\section*{Thickness limit of a selective film under continuous nucleation}

\subsection*{1. Setting and conventions}

Titanium oxide is deposited in cycles on a pattern of two surfaces. Oxide is the growth surface. Hydrogen-terminated silicon beside it is the non-growth surface and should stay bare. Wanted: the film thickness on the oxide at which unwanted islands cover an allowed fraction $X$ of the silicon, $0<X<1$. The pair of surfaces is treated as a model system with four premises.

\begin{enumerate}
\item The film on the oxide grows by $G$ per cycle from the first cycle on. After $n$ cycles its thickness is $t=Gn$.
\item The silicon starts bare. Nuclei appear on its bare part independently and at random, at a constant rate $J$ per unit area per cycle.
\item A nucleus starts as a point. Its footprint spreads radially by the same $G$ per cycle. Islands neither move nor shrink, and merging does not change the motion of their free edges.
\item The silicon is flat and uniform. The points considered lie farther from the oxide edge than a growth front travels in $n$ cycles, so the edge does not affect them.
\end{enumerate}

The cycle count is a pure number. Hence $G$ is a length, $J$ an inverse area, and $JG^2$ a pure number. The coverage $\theta(n)$ is the probability that a given point is covered after $n$ cycles. Averaging over points shows that it is also the expected covered fraction of the area.

\subsection*{2. Smallest model: seven sites, two cycles}

Replace the plane by a triangular grid of spacing $a$. The grid is a counting device and is not the silicon lattice. Each site has six neighbours and two states, bare or covered. A cycle has two steps, in this order.

\begin{itemize}
\item Spreading: each site covered at the start of the cycle covers its six neighbours.
\item Nucleation: each site still bare becomes covered with probability $p$, independently of all other trials.
\end{itemize}

For $0<p<1$ define
\begin{equation}
q=1-p,\qquad \lambda=-\ln q .
\label{eq:q}
\end{equation}

Watch one central site. In the first cycle there is nothing to spread, so $\theta(1)=p=1-q$.

The second cycle is the first in which both steps act. Seven sites matter: the centre and its six neighbours. The centre can end up covered in three mutually exclusive ways.

\begin{itemize}
\item It nucleates in cycle 1: probability $p$.
\item It does not, but at least one neighbour does and spreads onto it in cycle 2: probability $q(1-q^6)$.
\item All seven sites stay bare in cycle 1, and the centre nucleates in cycle 2: probability $q^7p$.
\end{itemize}

Add them:
\begin{equation}
\theta(2)=p+q(1-q^6)+q^7p=1-q^8 .
\label{eq:two}
\end{equation}
The exponent counts the trials that must fail for the centre to stay bare: seven in the first cycle and one in the second. The counts after one and two cycles are $1^3$ and $2^3$.

\subsection*{3. Closed form for any number of cycles}

Measure distance on the grid by the least number of neighbour steps. The shell at distance $d\ge1$ holds $6d$ sites. The hexagon of radius $m$, meaning all sites with $d\le m$, holds
\begin{equation}
H_m=1+\sum_{d=1}^{m}6d=3m^2+3m+1=(m+1)^3-m^3
\label{eq:hex}
\end{equation}
sites: $1, 7, 19, 37$ for $m=0,1,2,3$.

Let $B(m,n)$ be the probability that this whole hexagon is bare after $n$ cycles. It survives the spreading step of cycle $n$ precisely when the hexagon of radius $m+1$ was bare after cycle $n-1$. Its $H_m$ sites then make one trial each, independent of the past, and all must fail. Therefore
\begin{equation}
B(m,n)=q^{H_m}\,B(m+1,n-1),\qquad B(m,0)=1 .
\label{eq:rec}
\end{equation}
Iterate $n$ times. By \eqref{eq:hex} the exponents telescope:
\begin{equation}
B(m,n)=q^{H_m+H_{m+1}+\dots+H_{m+n-1}}=q^{(m+n)^3-m^3}.
\label{eq:B}
\end{equation}
A single site is the case $m=0$:
\begin{equation}
\theta(n)=1-q^{n^3}=1-e^{-\lambda n^3}.
\label{eq:grid}
\end{equation}
This holds for every whole $n\ge0$ and every $p$ between 0 and 1. Merging of islands is included, because \eqref{eq:rec} follows the bare sites and makes no assumption about which island covers a site.

To locate the origin of the cube, switch nucleation off after the first cycle. The centre then stays bare with probability $q^{H_{n-1}}$, whose exponent is quadratic in $n$. Two powers of $n$ thus come from the area of an island. The third comes from the sum over birth cycles.

Take an assumed $p=0.01$, for which $\lambda=0.01005$. The three terms of \eqref{eq:two} are $0.0100$, $0.0579$ and $0.0093$. Spreading from a neighbour is already the largest of the three. The first four cycles give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & sites involved, $H_{n-1}$ & trials, $n^3$ & $\theta(n)$ & $\lambda n^3$ \\
\hline
1 & 1 & 1 & $0.0100$ & $0.0101$ \\
2 & 7 & 8 & $0.0773$ & $0.0804$ \\
3 & 19 & 27 & $0.2377$ & $0.2714$ \\
4 & 37 & 64 & $0.4744$ & $0.6432$ \\
\hline
\end{tabular}
\end{center}

The last column exceeds the coverage, since $1-e^{-y}<y$ for $y>0$.

\subsection*{4. General statement: discs on a plane}

Return to the premises of Section 1. Treat the cycle count as a continuous time, with births spread uniformly through each cycle.

Let nucleation attempts fall on the whole plane, bare or covered, as a Poisson process of intensity $J$. Give every attempt a disc that grows at the rate $G$. An attempt on covered ground starts inside an older disc. Both radii then grow at the same rate, so by the triangle inequality the new disc stays inside the old one. These extra attempts leave the covered set unchanged and may be counted freely.

An attempt at time $s$ and distance $r$ covers the watched point by time $n$ if $r\le G(n-s)$. This region of position and time is a cone. The mean number of attempts in it is
\begin{equation}
\mu(n)=J\int_0^n \pi G^2(n-s)^2\,ds=\frac{\pi}{3}JG^2n^3 .
\label{eq:mu}
\end{equation}
The point is bare when the cone is empty. A Poisson count of mean $\mu$ is zero with probability $e^{-\mu}$. This gives the Kolmogorov--Johnson--Mehl--Avrami law for constant nucleation and constant radial growth in two dimensions:
\begin{equation}
\theta(n)=1-\exp\!\left(-\frac{\pi}{3}JG^2n^3\right).
\label{eq:kjma}
\end{equation}

\subsection*{5. Comparison of the two models}

The grid has two parameters, $p$ and $a$. Fix them by two conditions.

\emph{Equal nucleation rate.} A site owns the area $A=\sqrt3\,a^2/2$. The probability that this area receives no attempt in one cycle is $e^{-JA}$. Setting it equal to $q$ gives $\lambda=JA$.

\emph{Equal area of large islands.} After $m$ spreading steps an isolated grid island has the area $H_mA$, with leading term $3m^2A$. A disc of age $m$ has the area $\pi G^2m^2$. Equating the two gives $A=\pi G^2/3$.

Together,
\begin{equation}
\lambda=\frac{\pi}{3}JG^2,\qquad
a=\left(\frac{2\pi}{3\sqrt3}\right)^{1/2}G=1.100\,G .
\label{eq:match}
\end{equation}
With this $\lambda$, \eqref{eq:grid} and \eqref{eq:kjma} are identical at every whole $n$, including the seven-site case $n=2$.

The areas were matched in their leading term, yet no remainder appears. The reason is seen by cutting the cone into slices one cycle thick. The slice with ages between $m$ and $m+1$ holds on average
\begin{equation}
J\int_m^{m+1}\pi G^2u^2\,du=\frac{\pi}{3}JG^2\left[(m+1)^3-m^3\right]=\lambda H_m
\label{eq:slice}
\end{equation}
attempts. It is empty with probability $q^{H_m}$, which is the factor in \eqref{eq:rec}. The site counts $1,7,19,\dots$ are the volumes of successive slices in units of the first.

\subsection*{6. Thickness limit}

Put $n=t/G$ in either model:
\begin{equation}
\theta=1-e^{-(t/\ell)^3},\qquad
\ell=\frac{G}{\lambda^{1/3}}=\left(\frac{3G}{\pi J}\right)^{1/3}.
\label{eq:ell}
\end{equation}
Coverage rises monotonically with $t$. With $\Lambda=-\ln(1-X)$, the requirement $\theta\le X$ becomes $n\le n_*=(\Lambda/\lambda)^{1/3}$, or
\begin{equation}
t\le t_*=\ell\,\Lambda^{1/3}=\left[\frac{3G}{\pi J}\,\ln\frac{1}{1-X}\right]^{1/3}.
\label{eq:limit}
\end{equation}
The last admissible whole cycle is $N=\lfloor n_*\rfloor$. The thickness $GN$ reached on the grid lies less than one $G$ below $t_*$.

For small $X$, $\Lambda=X+X^2/2+\dots$, and
\begin{equation}
t_*=t_0\left[1+\frac{X}{6}+O(X^2)\right],\qquad
\boxed{t_0=\left(\frac{3GX}{\pi J}\right)^{1/3}} .
\label{eq:small}
\end{equation}
The error is bounded for any $X$. From $\Lambda=\int_0^X dy/(1-y)$ follows $X<\Lambda<X/(1-X)$, hence
\begin{equation}
t_0<t_*<\frac{t_0}{(1-X)^{1/3}} .
\label{eq:bounds}
\end{equation}
A film of thickness $t_0$ therefore meets the coverage requirement.

Consequences of \eqref{eq:limit}:
\begin{itemize}
\item At fixed $G$ and $X$, doubling $t_*$ takes an eightfold reduction of $J$. A tenfold reduction gains a factor $2.15$.
\item A target thickness $t_{\mathrm g}$ requires
\begin{equation}
J\le J_{\max}=\frac{3G\Lambda}{\pi t_{\mathrm g}^3}.
\label{eq:Jmax}
\end{equation}
\item If premise 1 is changed so that the film grows by $g$ per cycle while islands still spread by $G$, then $n_*$ is unchanged and the limit becomes $(g/G)\,t_*$.
\end{itemize}

\emph{Timing of births.} Suppose instead that all nuclei of a cycle are born at one instant and have the radius $\delta G$ at the end of that cycle, $0\le\delta\le1$. The integral \eqref{eq:mu} becomes a sum:
\begin{equation}
\begin{aligned}
\mu_\delta(n)&=\pi JG^2\sum_{m=0}^{n-1}(m+\delta)^2\\
&=\lambda\left[n^3+3\left(\delta-\tfrac12\right)n^2+3\left(\delta^2-\delta+\tfrac16\right)n\right].
\end{aligned}
\label{eq:delta}
\end{equation}
Its average over $\delta$ is $\lambda n^3$. The sum increases with $\delta$, and comparing the cases $\delta=0$ and $\delta=1$ with integrals of $u^2$ gives $\mu(n-1)\le\mu_\delta(n)\le\mu(n+1)$ for $n\ge1$. The timing convention thus shifts the last admissible cycle by at most one.

\subsection*{7. Numbers}

Take the assumed values $G=0.05$ nm per cycle and $J=10^{9}$ cm$^{-2}$ per cycle. The results below belong to the model with these values and are not measured properties of titanium oxide or silicon.

Equations \eqref{eq:match} and \eqref{eq:ell} give $a=0.0550$ nm, $\lambda=2.62 \times 10^{-8}$ and $\ell=16.8$ nm. For four allowed coverages:

\begin{center}
\begin{tabular}{ccccc}
\hline
$X$ & $N$ & grid, $GN$ (nm) & plane, $t_*$ (nm) & small $X$, $t_0$ (nm) \\
\hline
$0.001$ & $33$ & $1.65$ & $1.684$ & $1.684$ \\
$0.01$ & $72$ & $3.60$ & $3.634$ & $3.628$ \\
$0.1$ & $159$ & $7.95$ & $7.953$ & $7.816$ \\
$0.5$ & $298$ & $14.90$ & $14.902$ & $13.365$ \\
\hline
\end{tabular}
\end{center}

Consider $X=0.01$. The grid formula \eqref{eq:grid} gives $\theta=0.00972$ after $72$ cycles, within the allowance. One cycle later it gives $\theta=0.0101$, beyond the allowance. The limit $t_*$ exceeds $t_0$ by $0.168$\,\%, against $0.167$\,\% from the term $X/6$ in \eqref{eq:small}. At $X=0.5$ the excess has grown to $11.5$\,\%.

For a target of $t_{\mathrm g}=10$ nm at $X=0.01$, equation \eqref{eq:Jmax} gives $J_{\max}=4.80 \times 10^{7}$ cm$^{-2}$ per cycle. The assumed nucleation rate would have to fall by a factor $20.8$.

\subsection*{8. A whole patch kept bare}

Let a circular patch of radius $R$ on the silicon be reserved for a via, with premise 4 holding at all its points. An attempt at time $s$ touches the patch by time $n$ if it falls within $R+G(n-s)$ of the centre. The patch is wholly bare with probability
\begin{equation}
P=\exp\!\left(-\pi J\int_0^n\left[R+G(n-s)\right]^2ds\right)
=\exp\!\left[-\frac{(R+t)^3-R^3}{\ell^3}\right].
\label{eq:patch}
\end{equation}
For $R=mG$ this equals the grid result $B(m,n)$ of \eqref{eq:B}. For $R=0$ it reduces to $1-\theta$.

For $R>0$ and $t>0$ one has $(R+t)^3-R^3>t^3$, so $1-P>\theta$. With the parameters of Section 7, $R=10$ nm and $t=3.60$ nm, the coverage is $0.972$\,\%, while the patch is touched with probability $27.2$\,\%. The limit \eqref{eq:limit} controls the mean covered area. Holding the probability of a touched patch below the same $X$ requires a thinner film.

The plot below shows the coverage $\theta$ and the probability $1-P$ that a patch of radius $R=10$ nm is touched, both against the film thickness, for $G=0.05$ nm per cycle and $J=10^{9}$ cm$^{-2}$ per cycle. The coverage follows the cube law $(t/\ell)^3$ until it begins to saturate near $\ell=16.8$ nm, and it crosses the allowance $X=0.01$ at $t_*=3.63$ nm. The curve for the patch lies higher and reaches the same allowance already at $t=0.16$ nm.

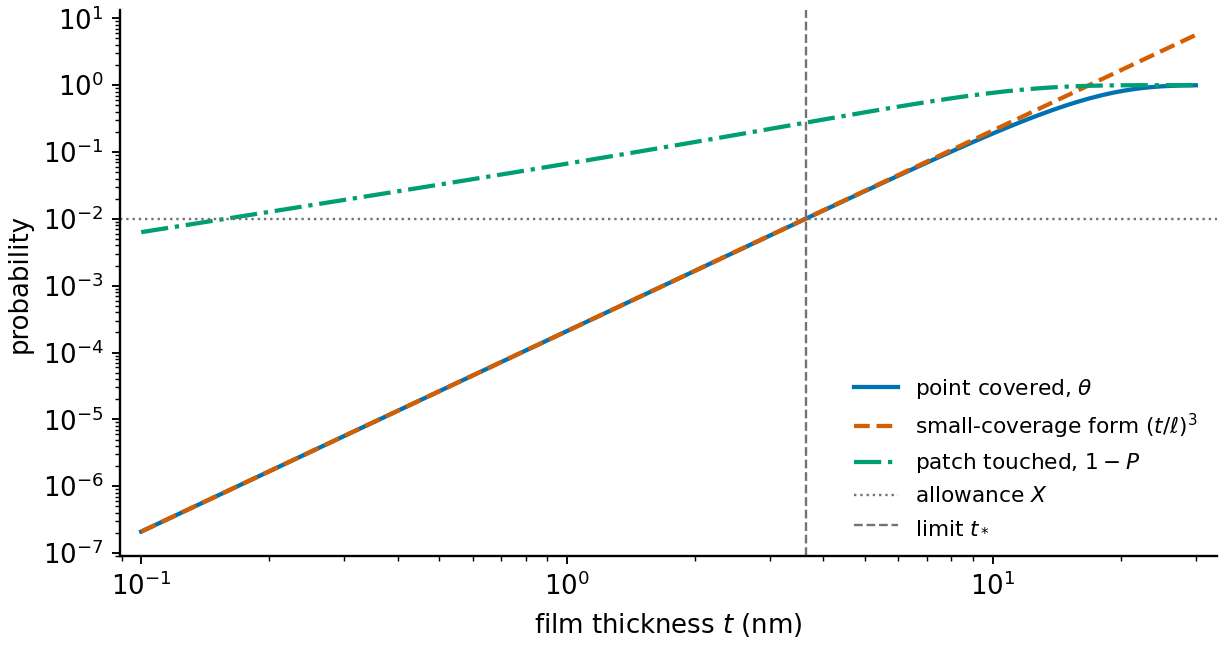

